# The pairing theorem at self-consistency in Pariser–Parr–Pople theory

## Premises and conventions

The Pariser–Parr–Pople (PPP) model describes the π electrons of a conjugated molecule with fixed nuclei by one real orbital $\chi_\mu$ on each of $N$ sites. The derivation rests on five premises.

1. **Zero differential overlap.** The $\chi_\mu$ are taken as orthonormal, and the two-electron integrals in chemists' notation are $(\mu\nu|\kappa\lambda)=\delta_{\mu\nu}\delta_{\kappa\lambda}\gamma_{\mu\kappa}$, with $\gamma_{\mu\nu}=\gamma_{\nu\mu}>0$.

2. **Neutrality.** Each site has a core of unit positive charge, and the molecule has $N$ π electrons. An electron on site $\mu$ has the energy $-\gamma_{\mu\nu}$ in the field of another core $\nu$, and two cores repel with the energy $\gamma_{\mu\nu}$.

3. **Uniform sites.** The energy $W$ of an electron bound to its own isolated core is the same on all sites, and so is the one-centre repulsion, $\gamma_{\mu\mu}=\gamma_{11}$. The zero of energy is an electron at rest at infinity.

4. **Even alternant.** The sites fall into two sublattices of equal size $n=N/2$, called starred (index $a$) and unstarred (index $b$). The real, symmetric resonance integrals $\beta_{\mu\nu}$ vanish between sites of the same sublattice.

5. **Closed shell.** The state is a restricted Hartree–Fock determinant of $n$ doubly occupied real orbitals. It is called self-consistent when these are eigenvectors belonging to the $n$ lowest eigenvalues of the Fock matrix that they generate.

No spatial symmetry is assumed, and the integrals $\beta_{ab}$ and the two-centre $\gamma_{\mu\nu}$ may differ from one pair of sites to another. By premises 2 and 3 the one-electron matrix is

$$
h_{\mu\mu}=W-\sum_{\nu\ne\mu}\gamma_{\mu\nu},\qquad h_{\mu\nu}=\beta_{\mu\nu}\quad(\mu\ne\nu). \tag{1}
$$

## Energy and Fock matrix

Write orbital $i$ as a normalised column $c_i$ of coefficients $c_{\mu i}$, and define the density matrix

$$
P=2\sum_{i\ \mathrm{occ}}c_ic_i^{T}.
$$

Its diagonal element $P_{\mu\mu}$ is the π population of site $\mu$, and its off-diagonal elements are the bond orders. Since $P/2$ projects on the occupied space, $P^2=2P$ and $\operatorname{tr}P=N$.

The energy of a closed-shell determinant, with the repulsion of the cores included, is

$$
E=2\sum_{i\ \mathrm{occ}}c_i^Thc_i+\sum_{i,j\ \mathrm{occ}}(2J_{ij}-K_{ij})+\frac12\sum_{\mu\ne\nu}\gamma_{\mu\nu}.
$$

Premise 1 reduces the Coulomb and exchange integrals to double sums over sites,

$$
J_{ij}=\sum_{\mu\nu}\gamma_{\mu\nu}c_{\mu i}^2c_{\nu j}^2,\qquad
K_{ij}=\sum_{\mu\nu}\gamma_{\mu\nu}c_{\mu i}c_{\nu i}c_{\mu j}c_{\nu j}.
$$

Each sum over occupied orbitals now produces an element of $P/2$, so that

$$
E=\sum_{\mu\nu}h_{\mu\nu}P_{\mu\nu}+\frac12\sum_{\mu\nu}\gamma_{\mu\nu}\left(P_{\mu\mu}P_{\nu\nu}-\frac12P_{\mu\nu}^2\right)+\frac12\sum_{\mu\ne\nu}\gamma_{\mu\nu}. \tag{2}
$$

The Fock matrix is the symmetric matrix that gives the first-order change of the energy, $\delta E=\sum_{\mu\nu}F_{\mu\nu}\,\delta P_{\mu\nu}$. Differentiating (2) yields

$$
F_{\mu\nu}=h_{\mu\nu}+\delta_{\mu\nu}\sum_\lambda\gamma_{\mu\lambda}P_{\lambda\lambda}-\frac12\gamma_{\mu\nu}P_{\mu\nu}. \tag{3}
$$

On the diagonal, the term $\lambda=\mu$ and the exchange term combine to $\tfrac12\gamma_{11}P_{\mu\mu}$, and each term $\lambda\ne\mu$ combines with a core attraction from (1). Hence

$$
\begin{aligned}
F_{\mu\mu}&=W+\frac12\gamma_{11}P_{\mu\mu}+\sum_{\nu\ne\mu}(P_{\nu\nu}-1)\gamma_{\mu\nu},\\
F_{\mu\nu}&=\beta_{\mu\nu}-\frac12\gamma_{\mu\nu}P_{\mu\nu}\qquad(\mu\ne\nu).
\end{aligned} \tag{4}
$$

Because the basis is orthonormal, the Hartree–Fock equations are $Fc_i=\varepsilon_ic_i$, with $F$ depending on the occupied solutions through $P$.

## The ansatz and its Fock matrix

Suppose that every site carries one electron, $P_{\mu\mu}=1$, and that the bond order between different sites of the same sublattice is zero. With the starred sites listed first, this ansatz reads

$$
P=\begin{pmatrix}\mathbf 1&Q\\Q^T&\mathbf 1\end{pmatrix}, \tag{5}
$$

where all blocks are $n\times n$ and $Q_{ab}=P_{ab}$. Its square is

$$
P^2=\begin{pmatrix}\mathbf 1+QQ^T&2Q\\2Q^T&\mathbf 1+Q^TQ\end{pmatrix},
$$

so $P^2=2P$ is equivalent to $QQ^T=Q^TQ=\mathbf 1$. The trace of (5) is $N$ for any $Q$. The closed-shell densities of the form (5) therefore correspond one to one to the orthogonal $n\times n$ matrices $Q$.

Insert (5) into (4). On the diagonal each factor $P_{\nu\nu}-1$ vanishes, and premise 3 leaves the same value on every site,

$$
F_{\mu\mu}=W+\frac12\gamma_{11}\equiv\alpha. \tag{6}
$$

For two different sites of one sublattice, $\beta_{\mu\nu}$ vanishes by premise 4 and $P_{\mu\nu}$ by the ansatz, so $F_{\mu\nu}=0$ whatever the value of $\gamma_{\mu\nu}$. The remaining elements connect the two sublattices:

$$
F=\alpha\mathbf 1+\begin{pmatrix}0&B\\B^T&0\end{pmatrix},\qquad
B_{ab}=\beta_{ab}-\frac12\gamma_{ab}Q_{ab}. \tag{7}
$$

Exchange thus couples starred and unstarred sites even where $\beta_{ab}=0$, but it preserves the block structure.

## Pairing of the orbitals

Let $D$ be the diagonal matrix with $+1$ on the starred and $-1$ on the unstarred sites. Multiplying a matrix by $D$ on both sides reverses the sign of its off-diagonal blocks and keeps its diagonal blocks. With $D^2=\mathbf 1$, equation (7) gives

$$
(F-\alpha\mathbf 1)D=-D(F-\alpha\mathbf 1).
$$

If $Fc=\varepsilon c$, it follows that

$$
F(Dc)=(2\alpha-\varepsilon)\,Dc. \tag{8}
$$

Reversing the coefficients on one sublattice turns an orbital into an orbital whose energy is reflected about $\alpha$. Since $D$ is orthogonal, it maps the whole eigenspace at $\varepsilon$ onto the eigenspace at $2\alpha-\varepsilon$, and paired levels have equal degeneracy.

A complete set of paired orbitals follows from the singular value decomposition of the real square matrix $B$:

$$
B=\sum_{i=1}^n\sigma_iu_iv_i^T,\qquad \sigma_1\ge\dots\ge\sigma_n\ge0.
$$

Here the $u_i$ and the $v_i$ are orthonormal bases on the starred and unstarred sites, with $Bv_i=\sigma_iu_i$ and $B^Tu_i=\sigma_iv_i$. These two relations give

$$
\begin{pmatrix}0&B\\B^T&0\end{pmatrix}\begin{pmatrix}u_i\\\mp v_i\end{pmatrix}
=\begin{pmatrix}\mp\sigma_iu_i\\\sigma_iv_i\end{pmatrix}
=\mp\sigma_i\begin{pmatrix}u_i\\\mp v_i\end{pmatrix}.
$$

The $2n$ orthonormal eigenvectors of $F$ and their energies are therefore

$$
\begin{aligned}
c_i&=\frac1{\sqrt2}\begin{pmatrix}u_i\\-v_i\end{pmatrix},&\varepsilon_i&=\alpha-\sigma_i,\\
c_{i'}&=\frac1{\sqrt2}\begin{pmatrix}u_i\\v_i\end{pmatrix}=Dc_i,&\varepsilon_{i'}&=\alpha+\sigma_i,
\end{aligned} \tag{9}
$$

where $i'$ labels the partner of orbital $i$.

## The ansatz reproduces itself

No $\varepsilon_i$ lies above $\alpha$ and no $\varepsilon_{i'}$ lies below it, so occupying $c_1,\dots,c_n$ fills $n$ lowest levels. If some $\sigma_i$ is zero, the two partners are degenerate, and we adopt the convention of occupying $c_i$. The new density is

$$
P'=2\sum_{i=1}^nc_ic_i^T=\sum_{i=1}^n\begin{pmatrix}u_iu_i^T&-u_iv_i^T\\-v_iu_i^T&v_iv_i^T\end{pmatrix}.
$$

Each of the two bases is complete on its sublattice, so $\sum_iu_iu_i^T=\sum_iv_iv_i^T=\mathbf 1$. Consequently

$$
P'=\begin{pmatrix}\mathbf 1&Q'\\Q'^T&\mathbf 1\end{pmatrix},\qquad Q'=-\sum_{i=1}^nu_iv_i^T. \tag{10}
$$

This has the form (5) again, and $Q'$ is orthogonal because it maps the orthonormal basis $v_i$ onto the orthonormal basis $-u_i$. When $B$ is nonsingular, $(BB^T)^{-1/2}=\sum_i\sigma_i^{-1}u_iu_i^T$ exists and

$$
Q'=-(BB^T)^{-1/2}B, \tag{11}
$$

which is independent of the choice of singular vectors.

The Hückel matrix with diagonal elements $\alpha$ and off-diagonal elements $\beta_{\mu\nu}$ has the form (7), with $B_{ab}=\beta_{ab}$. Its density is then of the form (5). By induction, every cycle of the iteration $P\to F\to P'$ started from this density keeps unit populations, zero bond orders within each sublattice, and paired orbitals.

## Existence of a self-consistent paired solution

Self-consistency requires $Q'=Q$ in addition to the preservation of the form (5). The energy shows that such a $Q$ exists.

Put $S=\sum_{\mu\ne\nu}\gamma_{\mu\nu}$ and insert (5) into (2). The one-electron term becomes $NW-S+2\sum_{ab}\beta_{ab}Q_{ab}$, the Coulomb term $\tfrac12(N\gamma_{11}+S)$, the exchange term $-\tfrac14N\gamma_{11}-\tfrac12\sum_{ab}\gamma_{ab}Q_{ab}^2$, and the core repulsion $\tfrac12S$. The terms in $S$ cancel, leaving

$$
E(Q)=N\left(W+\frac14\gamma_{11}\right)+2\sum_{ab}\beta_{ab}Q_{ab}-\frac12\sum_{ab}\gamma_{ab}Q_{ab}^2. \tag{12}
$$

With $\Delta=Q'-Q$, expansion of the square and the definition of $B$ in (7) give

$$
E(Q')-E(Q)=2\operatorname{tr}(B^T\Delta)-\frac12\sum_{ab}\gamma_{ab}\Delta_{ab}^2. \tag{13}
$$

For any orthogonal matrix $X$, both $u_i$ and $Xv_i$ are unit vectors, and the Cauchy–Schwarz inequality yields

$$
\operatorname{tr}(B^TX)=\sum_i\sigma_i\,u_i^TXv_i\ge-\sum_i\sigma_i.
$$

The choice $X=Q'$ attains this bound, because $Q'v_i=-u_i$. The matrix $Q$ is itself orthogonal, so $\operatorname{tr}(B^TQ')\le\operatorname{tr}(B^TQ)$, and the first term of (13) is not positive. Therefore

$$
E(Q')-E(Q)\le-\frac12\sum_{ab}\gamma_{ab}\Delta_{ab}^2. \tag{14}
$$

Since all $\gamma_{ab}$ are positive, a cycle that changes $Q$ lowers the energy.

The orthogonal matrices form a compact set, on which the continuous function $E(Q)$ takes its minimum at some $Q_0$. A cycle started from $Q_0$ cannot lower the energy, so (14) forces $Q'=Q_0$. The density built from $Q_0$ is self-consistent.

This solution also has a gap. If $\sigma_n$ were zero, replacing $v_n$ by $-v_n$ would give another singular value decomposition of the same $B$, and with it a second matrix $Q'$ differing from the first by $2u_nv_n^T$. Inequality (14) holds for both, so both would equal $Q_0$, which is a contradiction. Hence $\sigma_n>0$.

**Pairing theorem.** Under premises 1–5 there is a self-consistent solution with $P_{\mu\mu}=1$, zero bond orders within each sublattice, and a nonzero gap between occupied and empty levels. In every self-consistent solution of the form (5), the orbitals can be chosen in pairs, one occupied and one empty, such that

$$
\varepsilon_i+\varepsilon_{i'}=2W+\gamma_{11},\qquad c_{ai'}=c_{ai},\qquad c_{bi'}=-c_{bi}. \tag{15}
$$

The energy sum follows from (6) and (8). The partner of an occupied orbital is empty because (5) gives $DPD=2\cdot\mathbf 1-P$, so that $Pc=2c$ implies $P(Dc)=0$.

## The Koopmans sum

Define the ionisation energy and electron affinity by $I=E_{N-1}-E_N$ and $A=E_N-E_{N+1}$, where the subscript counts π electrons. In the Koopmans approximation the ions keep the geometry and the orbitals of the neutral molecule.

Removing an electron from the occupied orbital $k$ removes its one-electron energy, its interaction $2J_{kj}-K_{kj}$ with each other filled orbital $j$, and its repulsion $J_{kk}$ with the second electron in orbital $k$. Since $J_{kk}=K_{kk}$, the total removed is

$$
c_k^Thc_k+\sum_{j\ \mathrm{occ}}(2J_{kj}-K_{kj})=c_k^TFc_k=\varepsilon_k,
$$

where the first equality follows from (3). Placing an electron in an empty orbital $k$ adds the same expression. The highest occupied level is $\varepsilon_n$ and the lowest empty level is its partner $\varepsilon_{n'}$, so

$$
I=-\alpha+\sigma_n,\qquad A=-\alpha-\sigma_n. \tag{16}
$$

Their difference and sum are

$$
I-A=2\sigma_n,\qquad \boxed{\,I+A=-(2W+\gamma_{11})\,}. \tag{17}
$$

The size, geometry, resonance integrals and two-centre repulsions of the molecule enter through $\sigma_n$, which cancels from the sum. The Koopmans sum of the paired solution is therefore the same for all molecules that satisfy premises 1–5 with the same $W$ and $\gamma_{11}$.

An isolated site has the energies $0$, $W$ and $2W+\gamma_{11}$ with zero, one and two electrons. Its ionisation energy is $I_0=-W$ and its affinity is $A_0=-W-\gamma_{11}$, so (17) is equivalent to $I+A=I_0+A_0$. The Mulliken electronegativity $(I+A)/2$ of each such molecule equals that of the isolated site, $-\alpha$.

## Illustration: benzene

Model benzene as a regular hexagon of side $d$, with sites numbered 1 to 6 around the ring and one resonance integral $\beta<0$ between neighbours. Take the repulsion to decrease with distance, so that $\gamma_{12}>\gamma_{14}$. Order the starred sites as 1, 3, 5 and the unstarred sites as 2, 4, 6, and define

$$
\Pi=\begin{pmatrix}0&1&0\\0&0&1\\1&0&0\end{pmatrix},\qquad
Z=\frac13\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix}.
$$

The permutation $\Pi$ connects opposite sites, $3Z-\Pi$ connects neighbours, and $Z$ is a projector with $Z\Pi=Z$. A block $B$ with the element $F_{12}$ between neighbours and $F_{14}$ between opposite sites is

$$
B=F_{12}(3Z-\Pi)+F_{14}\Pi=\big[(2F_{12}+F_{14})Z+(F_{14}-F_{12})(\mathbf 1-Z)\big]\Pi.
$$

Its singular values are $|2F_{12}+F_{14}|$, once, and $|F_{14}-F_{12}|$, twice. Provided that $2F_{12}+F_{14}<0<F_{14}-F_{12}$, equation (11) gives

$$
Q'=\big[Z-(\mathbf 1-Z)\big]\Pi=2Z-\Pi,
$$

which means bond orders of $2/3$ between neighbours and $-1/3$ between opposite sites.

The Hückel start, $F_{12}=\beta$ and $F_{14}=0$, meets the proviso. Its bond orders give, by (7), $F_{12}=\beta-\gamma_{12}/3$ and $F_{14}=\gamma_{14}/6$. These values meet the proviso as well, so the next cycle returns the same $Q$, and the solution is self-consistent with

$$
\sigma_1=-2\beta+\frac23\gamma_{12}-\frac16\gamma_{14},\qquad
\sigma_2=\sigma_3=-\beta+\frac13\gamma_{12}+\frac16\gamma_{14}. \tag{18}
$$

The ordering is as required, since $\sigma_1-\sigma_2=-\beta+(\gamma_{12}-\gamma_{14})/3>0$.

For the numbers, assume the model parameters $W=$ −11 eV, $\gamma_{11}=$ 10 eV, $\beta=$ −2.4 eV and $d=$ 1.4 Å. Assume also the Ohno form for the repulsion at distance $r$,

$$
\gamma(r)=\frac{\gamma_{11}}{\sqrt{1+\left(4\pi\epsilon_0\gamma_{11}r/e^2\right)^2}},
$$

with $e$ the elementary charge and $\epsilon_0$ the vacuum permittivity. All values below belong to this model.

The distances $d$ and $2d$ give $\gamma_{12}=$ 7.17 eV and $\gamma_{14}=$ 4.57 eV. Equations (6) and (18) then give $\alpha=$ -6.00 eV, $\sigma_1=$ 8.82 eV and $\sigma_2=\sigma_3=$ 5.55 eV. In (9), $u_1$ is the uniform vector and $v_1=-u_1$, while $u_2$ and $u_3$ are orthogonal to it and have $v_i=\Pi^Tu_i$. The table lists the resulting coefficients in ring order, from site 1 to site 6.

| $i$ | Occupied $c_i$ | Empty $c_{i'}$ | $\varepsilon_i$ (eV) | $\varepsilon_{i'}$ (eV) | Sum (eV) |
|---|---|---|---|---|---|
| 1 | $(1,1,1,1,1,1)/\sqrt6$ | $(1,-1,1,-1,1,-1)/\sqrt6$ | -14.82 | 2.82 | -12.00 |
| 2 | $(2,1,-1,-2,-1,1)/\sqrt{12}$ | $(2,-1,-1,2,-1,-1)/\sqrt{12}$ | -11.55 | -0.45 | -12.00 |
| 3 | $(0,1,1,0,-1,-1)/2$ | $(0,-1,1,0,-1,1)/2$ | -11.55 | -0.45 | -12.00 |

In each row the partners differ by the sign on sites 2, 4 and 6, and their energies add to $2W+\gamma_{11}$. Equation (16) gives $I=$ 11.55 eV and $A=$ 0.45 eV, while the isolated site has $I_0=$ 11.00 eV and $A_0=$ 1.00 eV. Forming the ring raises the ionisation energy by 0.55 eV and lowers the affinity by the same amount, so that $I+A=I_0+A_0=$ 12.00 eV.

The occupied and empty levels of benzene remain mirror images about $\alpha=$ -6.00 eV when $\beta$ is varied, as the figure shows for fixed $W=$ −11 eV, $\gamma_{11}=$ 10 eV and $d=$ 1.4 Å. As $\beta$ becomes more negative, the inner pair at $-I$ and $-A$ moves apart, and by (18) the outer pair does so twice as fast. The gap $I-A$ thus depends on the resonance integral, while the sum $I+A=-2\alpha$ does not.

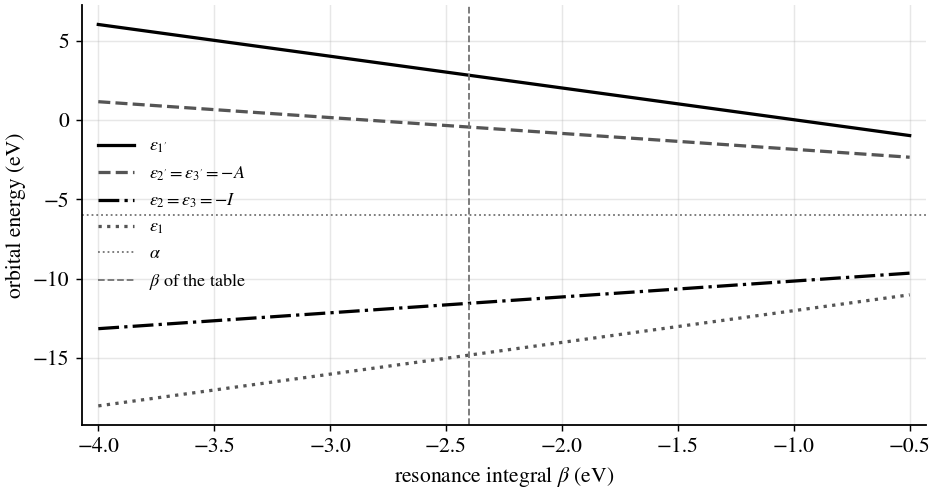

